> **Annotated argument.** (a) A closed delivery line holds a fixed mass of boron trichloride. (b) On warming, the liquid expands until no vapour space is left. (c) From then on the liquid and the cavity have equal volumes, so
> $$\frac{dP}{dT}=\frac{\alpha_L-\alpha_w}{\kappa_T+\kappa_w}.$$
> (d) For a thin tube, $\alpha_w$ and $\kappa_w$ follow from the wall's expansion and elasticity. (e) Integration gives the pressure reached.

## Comments on (a): what is held fixed

**1. "Closed line."** Both valves are shut and tight, so the mass $m$ between them is constant. The contents are pure boron trichloride without inert gas. Pressure $P$ and temperature $T$ are uniform, the hydrostatic head is left out, and warming is slow enough for liquid and wall to share one temperature. The pressure outside, $P_{\rm ext}$, is constant. The wall stays elastic.

**2. "Expansivity" and "compressibility".** Four coefficients are needed, and their signs are conventions. For the liquid volume $V_L(T,P)$ at fixed mass,
$$\alpha_L=\left(\frac{\partial\ln V_L}{\partial T}\right)_P,\qquad \kappa_T=-\left(\frac{\partial\ln V_L}{\partial P}\right)_T .$$
For the volume $V_w(T,P)$ enclosed by the wall,
$$\alpha_w=\left(\frac{\partial\ln V_w}{\partial T}\right)_P,\qquad \kappa_w=+\left(\frac{\partial\ln V_w}{\partial P}\right)_T .$$
The minus sign makes $\kappa_T$ positive, because pressure shrinks the liquid. The plus sign makes $\kappa_w$ positive, because internal pressure enlarges the cavity. Both expansivities are volumetric.

## Comments on (c): the slope

The slope is derived before the moment of filling, because the same combination of coefficients decides whether the line fills.

**3. "Equal volumes, so…"** The step hidden in "so" is a differentiation along the path that the line follows. With no vapour left,
$$\ln V_L(T,P)=\ln V_w(T,P)$$
at each temperature on the path. A small change $dT$, with its accompanying $dP$, must change both sides equally:
$$\alpha_L\,dT-\kappa_T\,dP=\alpha_w\,dT+\kappa_w\,dP .$$
Collecting terms gives
$$(\alpha_L-\alpha_w)\,dT=(\kappa_T+\kappa_w)\,dP .$$
Write $\Delta\alpha=\alpha_L-\alpha_w$ and $\beta=\kappa_T+\kappa_w$. Since $\beta>0$, division is allowed:
$$\boxed{\frac{dP}{dT}=\frac{\Delta\alpha}{\beta}=\frac{\alpha_L-\alpha_w}{\kappa_T+\kappa_w}}$$
The condition $\beta\neq0$ is also what the implicit function theorem requires for $P$ to be a differentiable function of $T$ along the path.

**4. Why a difference above and a sum below.** The numerator is a mismatch. Liquid and cavity both grow on warming, and the part of the liquid's growth that the cavity does not match must be taken up by pressure. The denominator is a joint yielding. Each unit of pressure closes the mismatch twice, once by compressing the liquid and once by enlarging the cavity.

**5. The rigid limit.** Setting $\alpha_w=\kappa_w=0$ leaves $dP/dT=\alpha_L/\kappa_T$. This is the slope at constant liquid volume, as the cyclic rule shows:
$$\left(\frac{\partial P}{\partial T}\right)_{V}=-\frac{(\partial V/\partial T)_P}{(\partial V/\partial P)_T}=\frac{\alpha_L}{\kappa_T}.$$
With a real wall the liquid volume is not constant. It follows the cavity, and the wall coefficients enter for that reason.

**6. Why the isothermal compressibility, although the temperature changes.** The differential of $\ln V_L$ is split into a change of $T$ at fixed $P$ and a change of $P$ at fixed $T$. The second part calls for $\kappa_T$ by definition. The heat supplied does not enter, because the constraint relates state functions of $T$ and $P$.

**7. If liquid and wall differ in temperature.** Give them separate changes $dT_L$ and $dT_w$, each uniform within its own part. The balance of comment 3 becomes
$$dP=\frac{\alpha_L\,dT_L-\alpha_w\,dT_w}{\beta}.$$
If the liquid warms while the wall stays at its temperature, the slope per kelvin of liquid is $\alpha_L/\beta$. For $\alpha_w>0$ this exceeds the common-temperature slope. If the wall warms first, the pressure falls at first. The formula then holds as long as the pressure stays above saturation and no vapour forms.

## Comments on (b): when the vapour space vanishes

**8. "Until no vapour space is left."** Let $\rho_\ell$ and $\rho_v$ be the densities of saturated liquid and vapour, and let $\varphi$ be the fraction of the cavity occupied by liquid. The mean density is
$$\frac{m}{V_w}=\varphi\rho_\ell+(1-\varphi)\rho_v .$$
Hence $\varphi=1$ means $m=\rho_\ell V_w$. Vapour that condenses on the way is included, because $m$ is the total mass.

At the starting temperature $T_0$ the liquid fraction is $\varphi_0$ and the density ratio is $q=\rho_v/\rho_\ell$. Then
$$m=g\,\rho_{\ell,0}V_{w,0},\qquad g=\varphi_0+(1-\varphi_0)q .$$
Since $q<1$ and $\varphi_0<1$, $g<1$. Marking the moment of filling by an asterisk,
$$\frac{\rho_{\ell,*}V_{w,*}}{\rho_{\ell,0}V_{w,0}}=g .$$

**9. From the mass condition to a temperature.** Until filling, the pressure is the saturation pressure $P_{\rm sat}(T)$. The density of the liquid changes by $d\ln\rho_\ell=-\alpha_L\,dT+\kappa_T\,dP$, and the cavity by $d\ln V_w=\alpha_w\,dT+\kappa_w\,dP$. Their sum is
$$d\ln(\rho_\ell V_w)=-\Delta\alpha\,dT+\beta\,dP_{\rm sat}.$$
Take the four coefficients and the slope $s=dP_{\rm sat}/dT$ as constant over the interval. Integration from $T_0$ to $T_*$ gives $\ln g=-(\Delta\alpha-\beta s)(T_*-T_0)$, and therefore
$$T_*=T_0+\frac{-\ln g}{\Delta\alpha-\beta s}.$$
The line fills on warming if $\Delta\alpha>\beta s$.

**10. Why the liquid does not boil again.** After filling, the pressure must stay at or above saturation. It starts from $P_*=P_{\rm sat}(T_*)$, and its lead over saturation grows at the rate
$$\frac{dP}{dT}-s=\frac{\Delta\alpha-\beta s}{\beta}.$$
The condition for filling on warming is thus also the condition for remaining liquid-full on further warming.

## Comments on (d): the thin wall

**11. "The cavity expands with the wall."** One might expect a warming wall to grow inwards and narrow the bore. Take a homogeneous, isotropic wall with linear expansivity $a$, free to move and uniformly warmed by $\tau$. Multiply each length in it by $\lambda=e^{a\tau}$. Each element then has its natural size at the new temperature, the elements still fit together, and no thermal stress arises. The bore radius and the length are also multiplied by $\lambda$, so the cavity volume is multiplied by $\lambda^3$:
$$\alpha_w=\frac{d}{d\tau}\ln\lambda^3=3a .$$
In linear thermoelasticity with constant elastic moduli, this expansion adds to the strain from pressure.

**12. The stresses.** Let the tube have inner radius $r$ and wall thickness $t\ll r$, and let $p=P-P_{\rm ext}$. Cut a length $\ell$ of the tube along a diameter. The pressure force normal to the cut is
$$\int_0^\pi p\,r\ell\sin\theta\,d\theta=2pr\ell .$$
Two strips of wall, each of area $t\ell$, carry it, so the hoop stress is $\sigma_\theta=pr/t$. Now cut across the tube. If the ends are closed and free to move, the force $p\pi r^2$ is carried by the ring area $2\pi rt$, so the axial stress is $\sigma_z=pr/(2t)$. The radial stress is of order $p$. It is smaller than $\sigma_\theta$ by a factor of order $t/r$ and is dropped under the thin-wall premise.

**13. The strains.** With Young's modulus $E$ and Poisson's ratio $\nu$, Hooke's law gives
$$\varepsilon_\theta=\frac{\sigma_\theta-\nu\sigma_z}{E}=\frac{pr}{Et}\left(1-\frac{\nu}{2}\right),$$
$$\varepsilon_z=\frac{\sigma_z-\nu\sigma_\theta}{E}=\frac{pr}{Et}\left(\frac12-\nu\right).$$
The hoop strain is the relative change of circumference and hence of radius. The cavity volume is proportional to radius squared times length, so to first order its relative change is $2\varepsilon_\theta+\varepsilon_z$. Dividing by $p$,
$$\kappa_w=\frac{r}{Et}\left(\frac52-2\nu\right).$$
End caps are treated as following the tube, without bending of their own. For $0\le\nu\le\frac12$ the bracket is at least $\frac32$, so $\kappa_w>0$, as comment 3 needs.

**14. A line anchored at both ends.** Rigid anchors set the total axial strain to zero, and the line is assumed to stay straight. For a pressure $p$ and a warming $\tau$,
$$0=\frac{\sigma_z-\nu\sigma_\theta}{E}+a\tau\quad\Rightarrow\quad\sigma_z=\nu\sigma_\theta-Ea\tau .$$
Inserting this in the hoop strain gives
$$\varepsilon_\theta=\frac{\sigma_\theta-\nu\sigma_z}{E}+a\tau=\frac{(1-\nu^2)\sigma_\theta}{E}+(1+\nu)a\tau .$$
The volume strain is now $2\varepsilon_\theta$, so
$$\alpha_w^{\rm anch}=2(1+\nu)a,\qquad\kappa_w^{\rm anch}=\frac{2(1-\nu^2)r}{Et}.$$
Compare these with the free line:
$$3a-\alpha_w^{\rm anch}=(1-2\nu)a,\qquad \kappa_w-\kappa_w^{\rm anch}=\frac{r}{Et}\,\frac{(1-2\nu)^2}{2}.$$
For $\nu<\frac12$, $a>0$ and $\Delta\alpha>0$, anchoring enlarges the numerator of the slope and reduces its denominator. An anchored line therefore has the steeper pressure rise.

**15. A check on "thin".** Lamé's solution for an elastic cylinder with closed, free ends keeps the radial stress. With outer radius $b=r+t$ and no change of outside pressure, the stresses at radius $x$ are
$$\sigma_{r}=A-\frac{B}{x^2},\quad \sigma_\theta=A+\frac{B}{x^2},\quad\sigma_z=A,$$
$$A=\frac{pr^2}{b^2-r^2},\qquad B=Ab^2 .$$
At $x=r$ the radial stress is $-p$, and at $x=b$ it is zero, as required. Hooke's law at the bore gives $E\varepsilon_\theta=(1-2\nu)A+(1+\nu)B/r^2$ and $E\varepsilon_z=(1-2\nu)A$. Therefore
$$\kappa_w^{\rm Lam\acute e}=\frac{3(1-2\nu)r^2+2(1+\nu)b^2}{E(b^2-r^2)}.$$
For $t\to0$, $b^2-r^2\to2rt$ and the numerator tends to $(5-4\nu)r^2$. The quotient becomes $r(5-4\nu)/(2Et)$, which is the result of comment 13.

**16. What the length does.** Nothing in $\Delta\alpha$ or $\beta$ contains the length of the line. The bore and the wall enter through the ratio $r/t$. Under these premises a short and a long segment with equal $r/t$, wall and contents have the same pressure slope.

## Comments on (e): finite changes

**17. "Integration gives…"** If the four coefficients are constant from $T_*$ to $T$, the logarithmic definitions integrate without a small-volume expansion:
$$\alpha_L(T-T_*)-\kappa_T(P-P_*)=\alpha_w(T-T_*)+\kappa_w(P-P_*).$$
Thus
$$P=P_*+\frac{\Delta\alpha}{\beta}(T-T_*).$$
The temperature difference counts from filling, not from the start of warming.

**18. A liquid that stiffens.** Suppose that above $P_*$ the inverse compressibility rises linearly with pressure. With $\Pi=P-P_*$,
$$\kappa_T=\frac{\kappa_0}{1+n\kappa_0\Pi},\qquad n>0,$$
while the other coefficients stay constant. Integrating $\Delta\alpha\,dT=(\kappa_T+\kappa_w)\,dP$ gives
$$\Delta\alpha\,(T-T_*)=\frac1n\ln(1+n\kappa_0\Pi)+\kappa_w\Pi .$$
For $\Pi>0$, $\ln(1+n\kappa_0\Pi)<n\kappa_0\Pi$. The right-hand side is therefore smaller than $(\kappa_0+\kappa_w)\Pi$, and it increases with $\Pi$. A larger $\Pi$ is needed to balance the same warming. The straight line of comment 17, drawn with $\kappa_T=\kappa_0$, is a lower bound for this model.

**19. How much liquid must leave.** Let a relief path release liquid so that the line is still liquid-full at $T$, but at saturation pressure. The mass retained is $\rho_\ell V_w$ at $T$ and $P_{\rm sat}(T)$. With the constant coefficients of comment 9, the released fraction of the mass is
$$f=1-e^{-(\Delta\alpha-\beta s)(T-T_*)}.$$

## Numerical comment: a blocked boron trichloride line

**20. The model.** A line of inner radius 5 mm and wall thickness 0.5 mm is shut at 293 K with a liquid fraction of 0.98. It warms to 313 K. Its ends are closed and free to move. The following values are assumed parameters of a model liquid and a model metal wall, so the results belong to the model and are not measured properties of boron trichloride.

| Assumed parameter | Value |
|---|---|
| $\alpha_L$ | 0.0018 K⁻¹ |
| $\kappa_T$, also used as $\kappa_0$ | 2 GPa⁻¹ |
| stiffening number $n$ | 10 |
| vapour-to-liquid density ratio $q$ at $T_0$ | 0.005 |
| saturation pressure at $T_0$ | 130 kPa |
| saturation slope $s$ | 5 kPa/K |
| linear expansivity $a$ of the wall | 1.6 × 10⁻⁵ K⁻¹ |
| Young's modulus $E$ | 200 GPa |
| Poisson's ratio $\nu$ | 0.3 |
| elastic limit of the wall | 200 MPa |
| outside pressure $P_{\rm ext}$ | 100 kPa |

*Wall.* Comments 11 and 13 give $\alpha_w=3a=$ 4.80 × 10⁻⁵ K⁻¹ and $\kappa_w=$ 0.0950 GPa⁻¹. Hence $\Delta\alpha=$ 0.00175 K⁻¹ and $\beta=$ 2.10 GPa⁻¹.

*Filling.* The mass factor is $g=$ 0.9801. Comment 9 gives a warming of 11.5 K before the vapour space vanishes, so $T_*=$ 304.5 K and $P_*=$ 188 kPa. The remaining warming is 8.46 K.

*Slope.* The boxed formula gives the third row of this table. The other rows change the wall model alone.

| Wall model | $dP/dT$ in MPa/K |
|---|---|
| rigid, without expansion | 0.9000 |
| thin, anchored ends | 0.8409 |
| thin, free ends | 0.8363 |
| Lamé, free ends | 0.8329 |

*Pressure.* With constant coefficients and free ends, the pressure rises by 7.07 MPa after filling. With the stiffening liquid of comment 18 it rises by 7.57 MPa.

Pressure $P$ in the line is plotted against the common temperature $T$ of liquid and wall, for the thin tube with free ends, shut at 293 K with a liquid fraction of 0.98 and with the other parameters of the model held fixed. It follows the gentle saturation slope until the vapour space vanishes at $T_*$, and from there it climbs steeply. The curve for the stiffening liquid leaves the straight line upwards, and the gap widens with further warming.

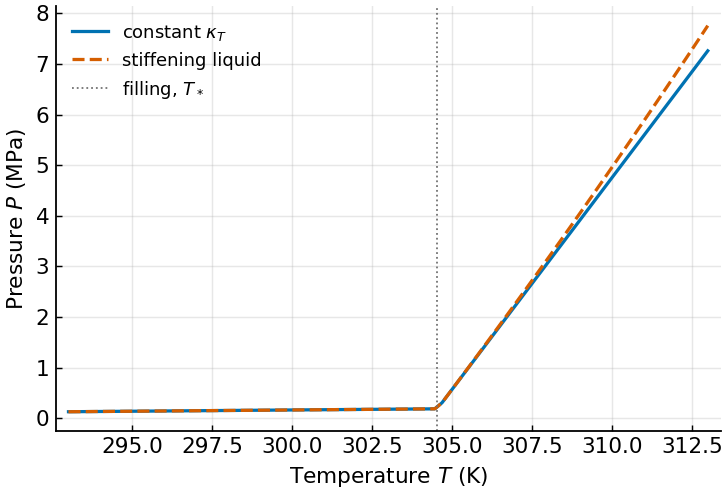

*Elastic premise.* The larger rise leads to a hoop stress of 76.6 MPa. For $\sigma_z=\sigma_\theta/2$ the von Mises stress is $\sqrt{\sigma_\theta^2-\sigma_\theta\sigma_z+\sigma_z^2}=\frac{\sqrt3}{2}\sigma_\theta$, which is below the hoop stress. The hoop stress is itself below the assumed elastic limit, so the wall of the model remains elastic.

*Relief.* By comment 19, releasing 1.46 % of the mass would leave the line liquid-full at saturation pressure at 313 K, without the pressure rise calculated above.